\section*{Minimum-energy conical intersection: what if the two states have different frequencies?}

\subsection*{Question}

I am building a model of two low-lying states of an ethylene-type cation in a process plasma. In the linear two-state model the diabatic potentials are
\begin{equation}\label{eq:lin}
V_n=E_n+\sum_i\Bigl(\tfrac12\omega_iQ_i^2+\kappa_i^{(n)}Q_i\Bigr),\qquad n=1,2,
\end{equation}
and for the lowest point of the intersection seam I have the closed form
\begin{equation}\label{eq:closed}
E_\times^{(0)}=\bar E+\frac{(F-\Delta)^2}{2D}-\sum_i\frac{\sigma_i^2}{2\omega_i}.
\end{equation}
Here $\bar E=(E_1+E_2)/2$ is the mean energy and $\Delta=(E_2-E_1)/2$ the half gap at $Q=0$, and
\begin{equation}\label{eq:defs}
\sigma_i=\frac{\kappa_i^{(2)}+\kappa_i^{(1)}}{2},\quad
\delta_i=\frac{\kappa_i^{(2)}-\kappa_i^{(1)}}{2},\quad
D=\sum_i\frac{\delta_i^2}{\omega_i},\quad
F=\sum_i\frac{\delta_i\sigma_i}{\omega_i}.
\end{equation}
Both states are given the same frequencies $\omega_i$. At which step does the derivation need that? What is the first correction if the frequencies of the two states differ, and does a difference of a few percent matter?

\subsection*{Answer}

Equal frequencies make the gap between the diabatic potentials linear in the coordinates, so that the seam is flat and the condition for its lowest point is a linear equation. If the frequencies differ, the first correction to the energy is the change of the half gap at the old intersection geometry, multiplied by $(\Delta-F)/D$. In the model cation below, frequency differences of a few percent lower the height of the intersection above the bottom of the upper well by about a third.

\subsubsection*{Premises}

I use dimensionless normal coordinates, $\hbar=1$ and the kinetic energy $\frac12\sum_i\omega_iP_i^2$, so that $\omega_i$ and $\kappa_i^{(n)}$ are energies. The two diabatic states belong to different one-dimensional irreducible representations of the point group. The totally symmetric modes, called tuning modes, carry the slopes $\kappa_i^{(n)}$, and at least one $\delta_i$ is nonzero, so that $D>0$. One further mode $Q_c$, with the product symmetry of the two states, has no diagonal slope and gives the off-diagonal element $\lambda Q_c$, with $\lambda\neq0$.

The adiabatic potentials are the eigenvalues of the resulting $2\times2$ matrix,
\begin{equation}\label{eq:adiab}
V_\pm=\bar V\pm\sqrt{g^2+\lambda^2Q_c^2},\qquad
\bar V=\frac{V_1+V_2}{2},\qquad g=\frac{V_2-V_1}{2}.
\end{equation}
They coincide where $Q_c=0$ and $g=0$. The task is therefore to minimise $\bar V$ over the tuning modes under the constraint $g=0$.

Now let the curvatures differ. A change common to both states can be absorbed by taking $\omega_i$ and $Q_i$ to be the frequencies and normal coordinates of the mean potential $\bar V$. What remains is a difference, which I write as
\begin{equation}\label{eq:pert}
V_1\to V_1-\frac{\varepsilon}{2}\sum_id_iQ_i^2,\qquad
V_2\to V_2+\frac{\varepsilon}{2}\sum_id_iQ_i^2 .
\end{equation}
The parameter $\varepsilon$ counts orders and is set to 1 at the end. With $|\varepsilon d_i|<\omega_i$ both wells are bound, and mode $i$ has the frequency $\sqrt{\omega_i(\omega_i-\varepsilon d_i)}$ in state 1 and $\sqrt{\omega_i(\omega_i+\varepsilon d_i)}$ in state 2. The other premises stay: the potentials are harmonic, they contain no cross terms $Q_iQ_j$, and the coupling is $\lambda Q_c$.

A term $d_cQ_c^2$ vanishes on the seam. Hence neither $\lambda$ nor the frequencies of the coupling mode affect the seam minimum. From here on $Q_c=0$ and the sums run over the tuning modes, with
\begin{equation}\label{eq:vg}
\bar V=\bar E+\sum_i\Bigl(\tfrac12\omega_iQ_i^2+\sigma_iQ_i\Bigr),\qquad
g=\Delta+\sum_i\Bigl(\delta_iQ_i+\tfrac12\varepsilon d_iQ_i^2\Bigr).
\end{equation}
For $\varepsilon=0$ the seam $g=0$ is a hyperplane in the space of the tuning modes. With the new terms it is a quadric.

\subsubsection*{Where equal frequencies enter}

Introduce a dimensionless Lagrange multiplier $\mu$ and form $L=\bar V+\mu g$. Along mode $i$ this function has the curvature
\begin{equation}\label{eq:K}
K_i(\mu)=\omega_i+\varepsilon\mu d_i .
\end{equation}
Completing the square in each coordinate gives
\begin{equation}\label{eq:square}
L=G(\mu)+\frac12\sum_iK_i\bigl[Q_i-Q_i(\mu)\bigr]^2,\qquad
Q_i(\mu)=-\frac{\sigma_i+\mu\delta_i}{K_i},
\end{equation}
where
\begin{equation}\label{eq:G}
G(\mu)=\bar E+\mu\Delta-\sum_i\frac{(\sigma_i+\mu\delta_i)^2}{2(\omega_i+\varepsilon\mu d_i)} .
\end{equation}
Because $L$ is stationary in the coordinates at $Q(\mu)$, the derivative of $G$ equals the explicit derivative of $L$ with respect to $\mu$, which is $g$. The point $Q(\mu)$ thus lies on the seam when
\begin{equation}\label{eq:root}
G'(\mu)=g\bigl(Q(\mu)\bigr)=0 .
\end{equation}

Suppose that $\mu_\times$ solves this equation and that all $K_i(\mu_\times)$ are positive. At every point of the seam $\bar V=L$, and \eqref{eq:square} then gives $\bar V\ge G(\mu_\times)$, with equality at $Q(\mu_\times)$. So
\begin{equation}\label{eq:full}
E_\times=G(\mu_\times)
\end{equation}
is the global minimum of the energy on the seam, whether the seam is flat or curved.

Up to here the frequencies were free to differ. The assumption enters at the next step: for $\varepsilon=0$ the denominators in \eqref{eq:G} do not depend on $\mu$, and $G$ becomes the parabola
\begin{equation}\label{eq:G0}
\begin{aligned}
G_0(\mu)&=\bar E-\sum_i\frac{\sigma_i^2}{2\omega_i}+\mu(\Delta-F)-\tfrac12D\mu^2\\
&=E_\times^{(0)}-\tfrac12D(\mu-\mu_0)^2 .
\end{aligned}
\end{equation}
Its vertex has the height \eqref{eq:closed}, which proves your formula. The multiplier and the geometry of the intersection are
\begin{equation}\label{eq:mu0}
\mu_0=\frac{\Delta-F}{D},\qquad q_i=-\frac{\sigma_i+\mu_0\delta_i}{\omega_i}.
\end{equation}
With unequal frequencies, \eqref{eq:root} is a rational equation in $\mu$ in place of a linear one.

\subsubsection*{The first correction}

Since $G_0''=-D\neq0$, the implicit function theorem gives a root $\mu_\times$ that depends smoothly on $\varepsilon$ and tends to $\mu_0$. For small enough $\varepsilon$ the $K_i$ are positive, so this root is the seam minimum.

Put $x_i(\mu)=-(\sigma_i+\mu\delta_i)/\omega_i$ and expand the denominators of \eqref{eq:G} as geometric series, which converge for $|\varepsilon\mu d_i|<\omega_i$. Then $G=G_0+\varepsilon G_1+\varepsilon^2G_2+O(\varepsilon^3)$, with
\begin{equation}\label{eq:G12}
G_1=\frac{\mu}{2}\sum_id_ix_i^2,\qquad
G_2=-\frac{\mu^2}{2}\sum_i\frac{d_i^2x_i^2}{\omega_i}.
\end{equation}
Insert $\mu=\mu_0+\varepsilon\mu_1+O(\varepsilon^2)$ and use $x_i(\mu_0)=q_i$:
\begin{equation}\label{eq:expand}
G=E_\times^{(0)}+\varepsilon G_1(\mu_0)
+\varepsilon^2\Bigl[G_2(\mu_0)+B\mu_1-\tfrac12D\mu_1^2\Bigr]+O(\varepsilon^3),
\end{equation}
where $B=G_1'(\mu_0)$. The shift of the multiplier is absent from the linear term, because $G_0$ is stationary at $\mu_0$. Writing $E_\times=E_\times^{(0)}+\varepsilon E_\times^{(1)}+\varepsilon^2E_\times^{(2)}+\dots$, we obtain the first correction
\begin{equation}\label{eq:first}
\boxed{\,E_\times^{(1)}=\mu_0\Gamma,\qquad \Gamma=\frac12\sum_id_iq_i^2\,}
\end{equation}
in which $\varepsilon\Gamma$ is the half gap that the new terms open at the old intersection geometry.

The same expansion supplies the next term. The bracket in \eqref{eq:expand} is stationary at $\mu_1=B/D$. With $x_i'=-\delta_i/\omega_i$ this gives
\begin{equation}\label{eq:second}
B=\Gamma-\mu_0\sum_i\frac{d_iq_i\delta_i}{\omega_i},\qquad
E_\times^{(2)}=\frac{B^2}{2D}-\frac{\mu_0^2}{2}\sum_i\frac{d_i^2q_i^2}{\omega_i}.
\end{equation}
Expanding $Q_i(\mu_\times)$ from \eqref{eq:square} gives the displacement of the intersection,
\begin{equation}\label{eq:geom}
Q_i(\mu_\times)=q_i+\varepsilon q_i^{(1)}+O(\varepsilon^2),\qquad
q_i^{(1)}=-\frac{\mu_1\delta_i+\mu_0d_iq_i}{\omega_i}.
\end{equation}

\subsubsection*{What controls its size}

The factor $\mu_0$ describes the topography of the cone. At the seam minimum $\nabla L=0$, so $\nabla\bar V=-\mu_\times\nabla g$. From $V_{1,2}=\bar V\mp g$ it follows that
\begin{equation}\label{eq:grad}
\nabla V_1=-(1+\mu_\times)\nabla g,\qquad \nabla V_2=(1-\mu_\times)\nabla g .
\end{equation}
For $|\mu_\times|<1$ the two gradients are opposed, and the intersection is called peaked. For $|\mu_\times|>1$ they point the same way, and it is called sloped.

At the old geometry the two potentials move by $\mp\varepsilon\Gamma$. By \eqref{eq:first}, a peaked intersection therefore moves in energy by less than either potential does there, and a sloped one by more. To close the gap again, the nuclei must move by a vector $\xi$ with $\sum_i\delta_i\xi_i=-\varepsilon\Gamma$. On the slope $\nabla\bar V=-\mu_0\delta$ this changes the energy by $\varepsilon\mu_0\Gamma$, which reproduces \eqref{eq:first}.

If the curvature differences obey $|d_i|\le\eta\,\omega_i$, the triangle inequality gives
\begin{equation}\label{eq:bound}
\bigl|E_\times^{(1)}\bigr|\le\eta\,|\mu_0|\,R,\qquad R=\frac12\sum_i\omega_iq_i^2 .
\end{equation}
The scale of the correction is thus set by $R$, the harmonic energy of the distortion from $Q=0$ to the intersection.

A measure that is independent of the energy zero is the height $A=E_\times-\min V_2$ of the intersection above the bottom of diabatic well 2. Since $L=V_2$ at $\mu=1$, that bottom lies at $G(1)$. Equations \eqref{eq:G0} and \eqref{eq:G12} then give $A=A^{(0)}+\varepsilon A^{(1)}+O(\varepsilon^2)$, with
\begin{equation}\label{eq:height}
A^{(0)}=\tfrac12D(\mu_0-1)^2,\qquad
A^{(1)}=\mu_0\Gamma-\frac12\sum_id_i\Bigl(\frac{\kappa_i^{(2)}}{\omega_i}\Bigr)^2 .
\end{equation}
The height $A^{(0)}$ shrinks as $\mu_0$ approaches 1, while $R$ need not shrink. A small $\eta$ therefore does not by itself ensure a small relative change of $A$.

\subsubsection*{Numbers for a model cation}

Take an ethylene-type model with three tuning modes and a torsion as the coupling mode. All its parameters are assumed round values, so the results belong to the model and are not data for $\mathrm{C_2H_4^+}$. I set $E_1=0$ and assume $E_2=1.5$~eV together with the following values, all in eV.

\begin{center}
\begin{tabular}{lcccc}
\hline
mode & $\omega_i$ & $\kappa_i^{(1)}$ & $\kappa_i^{(2)}$ & $d_i$\\
\hline
1 (C--C stretch) & $0.20$ & $-0.15$ & $0.25$ & $-0.010$\\
2 (CH$_2$ scissors) & $0.15$ & $0.10$ & $-0.20$ & $-0.005$\\
3 (C--H stretch) & $0.40$ & $0.05$ & $-0.15$ & $0.010$\\
\hline
\end{tabular}
\end{center}

At $\varepsilon=1$ the frequencies in state 2 differ from those in state 1 by $-4.9$, $-3.3$ and $2.5$ percent.

The equal-frequency model has $D=0.375$~eV and $F=0.1125$~eV. Hence $\mu_0=1.70$, and the intersection is sloped. Its coordinates, their first-order shifts and the share of each mode in \eqref{eq:first} are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
mode & $q_i$ & $q_i^{(1)}$ & $\frac12\mu_0d_iq_i^2$ (meV)\\
\hline
1 & $-1.950$ & $0.037$ & $-32.3$\\
2 & $2.033$ & $-0.087$ & $-17.6$\\
3 & $0.550$ & $-0.074$ & $2.6$\\
\hline
\end{tabular}
\end{center}

The half gap opened at the old geometry is $\Gamma=-27.8$~meV, so
\begin{equation}\label{eq:number}
E_\times^{(1)}=-47.3\ \mathrm{meV}.
\end{equation}
With $\eta=0.050$ and $R=0.751$~eV, the bound \eqref{eq:bound} is $63.8$~meV. The second-order term is $E_\times^{(2)}=3.8$~meV, less than a tenth of the first in magnitude.

To find the remainder of the series, solve \eqref{eq:root} numerically at $\varepsilon=1$. The root is $\mu_\times=1.517$, and the smallest $K_i$ there is $0.142$~eV. All $K_i$ are positive, so \eqref{eq:full} is the global seam minimum.

\begin{center}
\begin{tabular}{lccc}
\hline
 & multiplier & $E_\times$ (eV) & $A$ (meV)\\
\hline
equal frequencies & $1.700$ & $1.2742$ & $91.9$\\
through first order & $1.498$ & $1.2268$ & $56.1$\\
numerical root & $1.517$ & $1.2304$ & $60.3$\\
\hline
\end{tabular}
\end{center}

The full shift of $E_\times$ is $-43.7$~meV. The first-order term overestimates its magnitude by $8.2$ percent, and the first two terms together miss it by $0.24$~meV. The multiplier stays above 1, so the intersection remains sloped.

In this model the shift amounts to $2.9$ percent of the vertical gap $E_2-E_1$. The bottom of well 2 drops by the smaller amount of $12.1$~meV, so the height of the intersection above it falls from $91.9$ to $60.3$~meV, a reduction of $34$ percent.

The shift of $E_\times$ from the numerical root is compared in the figure with its first- and second-order approximations and with the shift of the bottom of well 2, as $\varepsilon$ runs from 0 to 2 with all tabulated parameters held fixed. The first-order line increasingly overestimates the drop, while the second-order curve stays close to the numerical one. The intersection falls faster than the bottom of the well, and the distance between their curves is the loss of height $A^{(0)}-A$, which is $31.6$~meV for the model cation at $\varepsilon=1$.

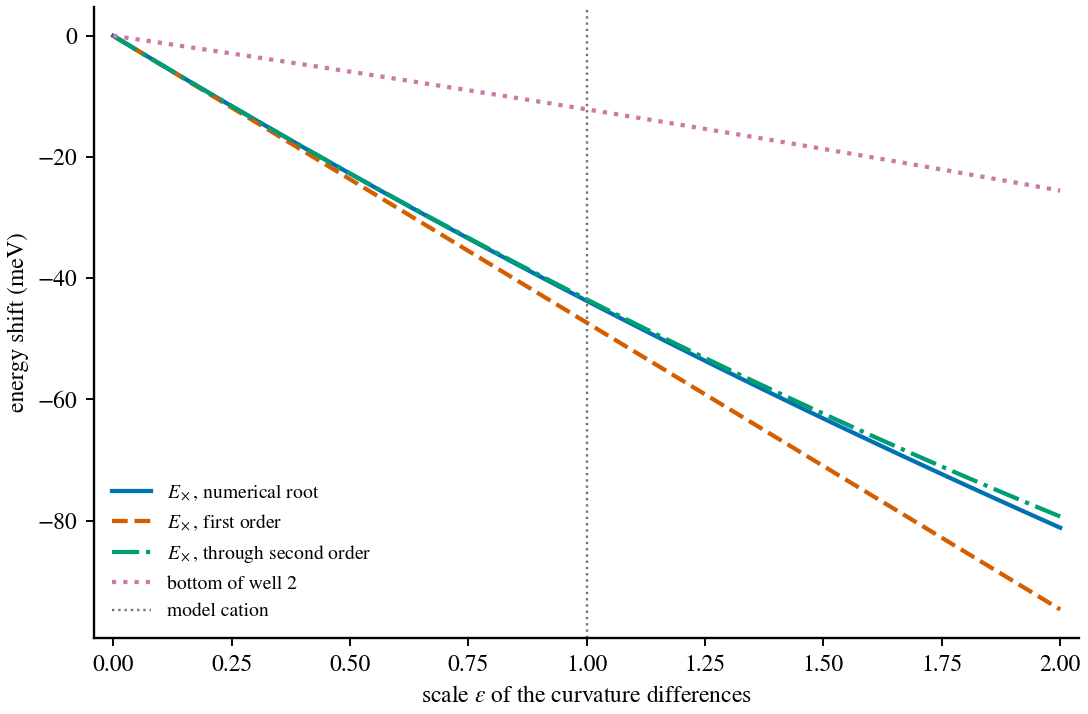

